# Solution key: interstitial fraction of a germanium tracer in silicon

## Problem

A dilute germanium tracer in undoped silicon is annealed between 850 °C and 1250 °C. Interstitials and vacancies have their equilibrium concentrations. The smallest model of its diffusion has two adjacent atomic planes, a distance $d$ apart, and two transfer channels. A tracer atom passes from either plane to the other at the rate $w_I$ with the help of an interstitial and at the rate $w_V$ with the help of a vacancy. The rates are effective ones: they do not depend on earlier transfers, and the channels act independently. With $\beta = 1/(k_BT)$,

$$w_I=\nu_I e^{-\beta Q_I},\qquad w_V=\nu_V e^{-\beta Q_V},$$

where $\nu_I,\nu_V,Q_I,Q_V$ do not depend on temperature.

The model parameters are all assumed:

| Quantity | Assumed value |
|---|---|
| $Q_I$ | 5.0 eV |
| $Q_V$ | 4.2 eV |
| $\nu_I$ | 10¹⁹ s⁻¹ |
| $\nu_V$ | 10¹⁶ s⁻¹ |
| $d$ | 0.14 nm |

The numerical results therefore belong to the model and are not measured properties of germanium in silicon.

1. Solve the two-plane model and identify the diffusivity $D$ and the interstitial fraction $f_I$.
2. Write $f_I(\beta)$ in closed form and find the temperature at which both channels contribute equally.
3. Obtain the apparent activation energy and $df_I/d\beta$ from the closed form.
4. Evaluate the model at 850, 1050 and 1250 °C.
5. Derive the general statement without the two-plane model and compare.
6. Find the activation energy given by a straight line through the two end points of the Arrhenius plot.

## 1. Two planes, two channels (4 marks)

Let $n_1$ and $n_2$ be the tracer atoms per unit area in the two planes. Rates of independent channels add, so $w=w_I+w_V$ and

$$\frac{d}{dt}\begin{pmatrix}n_1\\ n_2\end{pmatrix}
= w\begin{pmatrix}-1&1\\ 1&-1\end{pmatrix}\begin{pmatrix}n_1\\ n_2\end{pmatrix}.$$

The eigenvalues are $0$, for the conserved sum $n_1+n_2$, and $-2w$, for the difference $n_1-n_2$. If all $N_0$ atoms per unit area start in plane 1,

$$n_1-n_2=N_0e^{-2wt}.$$

The net flux from plane 1 to plane 2 is $J=w(n_1-n_2)$. With the volume concentrations $c_i=n_i/d$ this becomes

$$J=wd\,(c_1-c_2)=-wd^2\,\frac{c_2-c_1}{d}.$$

Comparison with Fick's law, $J=-D\,\Delta c/\Delta x$, gives

$$D=wd^2=D_I+D_V,\qquad D_I=w_Id^2,\quad D_V=w_Vd^2 .$$

The interstitial channel carries the net number

$$\int_0^\infty w_I(n_1-n_2)\,dt=\frac{w_I}{w}\,\frac{N_0}{2}.$$

Both channels together carry $N_0/2$. The interstitial share of the net transfer is therefore

$$f_I=\frac{w_I}{w_I+w_V}=\frac{D_I}{D}.$$

## 2. Closed form of the fraction (3 marks)

Let $\Delta Q=Q_V-Q_I$. Division of numerator and denominator by $w_I$ gives

$$f_I=\frac{1}{1+(\nu_V/\nu_I)\,e^{-\beta\Delta Q}} .$$

For $\Delta Q\neq0$ define

$$\beta_c=\frac{\ln(\nu_V/\nu_I)}{\Delta Q},\qquad u=\Delta Q\,(\beta-\beta_c).$$

Then $w_I/w_V=e^{u}$, and

$$f_I=\frac{1}{1+e^{-u}}=\frac12\left[1+\tanh\frac u2\right].$$

Equal contributions require $u=0$, that is $\beta=\beta_c$. This is a physical temperature if $\beta_c>0$. The assumed parameters give $\beta_c=$ 8.635 eV⁻¹, or $T_c=$ 1344 K, which is 1071 °C. The crossover lies inside the annealing range.

## 3. Energies and slopes from the closed form (4 marks)

Because $D_I/D_V=e^u$, the sum of the two channels can be written as

$$D=\sqrt{D_ID_V}\left(e^{u/2}+e^{-u/2}\right)
=2d^2\sqrt{\nu_I\nu_V}\;e^{-\beta(Q_I+Q_V)/2}\cosh\frac u2 .$$

The apparent activation energy is defined by $Q_{\rm app}=-d\ln D/d\beta$. With $du/d\beta=\Delta Q$,

$$Q_{\rm app}=\frac{Q_I+Q_V}{2}-\frac{\Delta Q}{2}\tanh\frac u2 .$$

Substitution of $\tanh(u/2)=2f_I-1$ gives

$$Q_{\rm app}=Q_V-f_I\,\Delta Q=f_IQ_I+(1-f_I)Q_V .$$

Differentiation of the closed form for $f_I$ gives

$$\frac{df_I}{d\beta}=\frac{\Delta Q}{4}\,\operatorname{sech}^2\frac u2 .$$

Since $\operatorname{sech}^2(u/2)=1-(2f_I-1)^2=4f_I(1-f_I)$,

$$\frac{df_I}{d\beta}=f_I(1-f_I)(Q_V-Q_I).$$

The magnitude of this slope is greatest at $u=0$, where it equals $|\Delta Q|/4=$ 0.200 eV.

## 4. Numerical solution (4 marks)

Celsius temperatures are converted by adding 273.15 K. At 1050 °C, $\beta=$ 8.770 eV⁻¹ and $u=$ −0.109. The closed form then gives $f_I=$ 0.473. The same steps at the other temperatures give the following table.

| $T$ (°C) | $w_I$ (s⁻¹) | $w_V$ (s⁻¹) | $D$ (cm²/s) | $f_I$ |
|---|---|---|---|---|
| 850 | 3.67 × 10⁻⁴ | 0.00143 | 3.51 × 10⁻¹⁹ | 0.205 |
| 1050 | 0.902 | 1.01 | 3.74 × 10⁻¹⁶ | 0.473 |
| 1250 | 286 | 127 | 8.09 × 10⁻¹⁴ | 0.693 |

The interstitial fraction increases on heating. Its sign follows from $d\beta/dT=-1/(k_BT^2)$:

$$\frac{df_I}{dT}=\frac{f_I(1-f_I)(Q_I-Q_V)}{k_BT^2}.$$

The assumed energies satisfy $Q_I>Q_V$, so this derivative is positive. At 1050 °C it is 0.00132 K⁻¹.

The interstitial share rises steadily on heating and overtakes the falling vacancy share at 1071 °C, where both equal one half. The curves show $f_I$ and $1-f_I$ against temperature, with $Q_I=$ 5.0 eV, $Q_V=$ 4.2 eV, $\nu_I=$ 10¹⁹ s⁻¹ and $\nu_V=$ 10¹⁶ s⁻¹ held fixed.

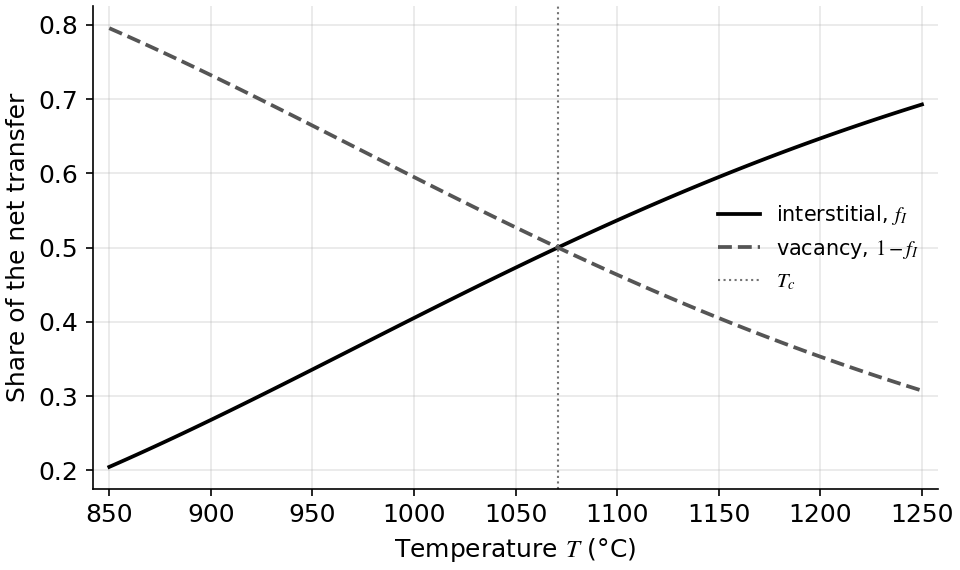

## 5. General statement and comparison (3 marks)

Now let $D_I$ and $D_V$ be any two positive Arrhenius terms with constant prefactors. No planes or jump distance are needed. Each term obeys $dD_i/d\beta=-Q_iD_i$, hence

$$Q_{\rm app}=-\frac1D\frac{dD}{d\beta}
=\frac{D_IQ_I+D_VQ_V}{D}=f_IQ_I+(1-f_I)Q_V .$$

For the fraction, $\ln f_I=\ln D_I-\ln D$, so

$$\frac{1}{f_I}\frac{df_I}{d\beta}=-Q_I+Q_{\rm app}=(1-f_I)(Q_V-Q_I).$$

Multiplication by $f_I$ gives

$$\boxed{\frac{df_I}{d(1/k_BT)}=f_I(1-f_I)(Q_V-Q_I)}$$

The next table sets the hyperbolic formulas of the two-plane model beside the general expressions.

| $T$ (°C) | $Q_{\rm app}$, model (eV) | $f_IQ_I+(1-f_I)Q_V$ (eV) | $\frac{\Delta Q}{4}\operatorname{sech}^2\frac u2$ (eV) | $f_I(1-f_I)\Delta Q$ (eV) |
|---|---|---|---|---|
| 850 | 4.364 | 4.364 | −0.130 | −0.130 |
| 1050 | 4.578 | 4.578 | −0.199 | −0.199 |
| 1250 | 4.754 | 4.754 | −0.170 | −0.170 |

The columns agree because the formulas are algebraically identical. The slope carries the unit of energy because $\beta$ carries the inverse unit.

The derivation also covers differentiable prefactors that depend on temperature, provided that each constant energy is replaced by the local energy $Q_i(\beta)=-d\ln D_i/d\beta$. The relation $dD_i/d\beta=-Q_i(\beta)D_i$ then still holds, and every later step is unchanged.

A linear form follows from $f_I/(1-f_I)=e^u$ for constant energies and prefactors:

$$\ln\frac{f_I}{1-f_I}=(Q_V-Q_I)(\beta-\beta_c).$$

The fractions at 850 and 1250 °C thus return the energy difference:

$$Q_V-Q_I=\frac{\ln[f_I/(1-f_I)]_1-\ln[f_I/(1-f_I)]_3}{\beta_1-\beta_3}.$$

Here the subscripts 1 and 3 denote the lowest and highest temperatures. The result is −0.800 eV, in agreement with the input energies.

## 6. Straight line through the end points (2 marks)

Integration of $-d\ln D/d\beta=Q_{\rm app}$ between the end temperatures gives

$$\overline Q=\frac{\ln(D_3/D_1)}{\beta_1-\beta_3}
=\frac{1}{\beta_1-\beta_3}\int_{\beta_3}^{\beta_1}Q_{\rm app}\,d\beta .$$

The end-point line therefore yields the average of $Q_{\rm app}$ over $\beta$. For the model, $\overline Q=$ 4.551 eV. This lies between the local values 4.364 eV at 850 °C and 4.754 eV at 1250 °C.

The change of the local energy follows from the boxed result:

$$\frac{dQ_{\rm app}}{d\beta}=(Q_I-Q_V)\frac{df_I}{d\beta}
=-f_I(1-f_I)(Q_V-Q_I)^2 .$$

Since $d^2\ln D/d\beta^2=-dQ_{\rm app}/d\beta$, the plot of $\ln D$ against $\beta$ is convex. It is straight when $Q_I=Q_V$; in that case $f_I$ does not change with temperature. For unequal energies, the average interstitial fraction over the same interval of $\beta$ is

$$\overline{f_I}=\frac{\overline Q-Q_V}{Q_I-Q_V},$$

because $Q_{\rm app}$ is linear in $f_I$. Its value here is 0.438.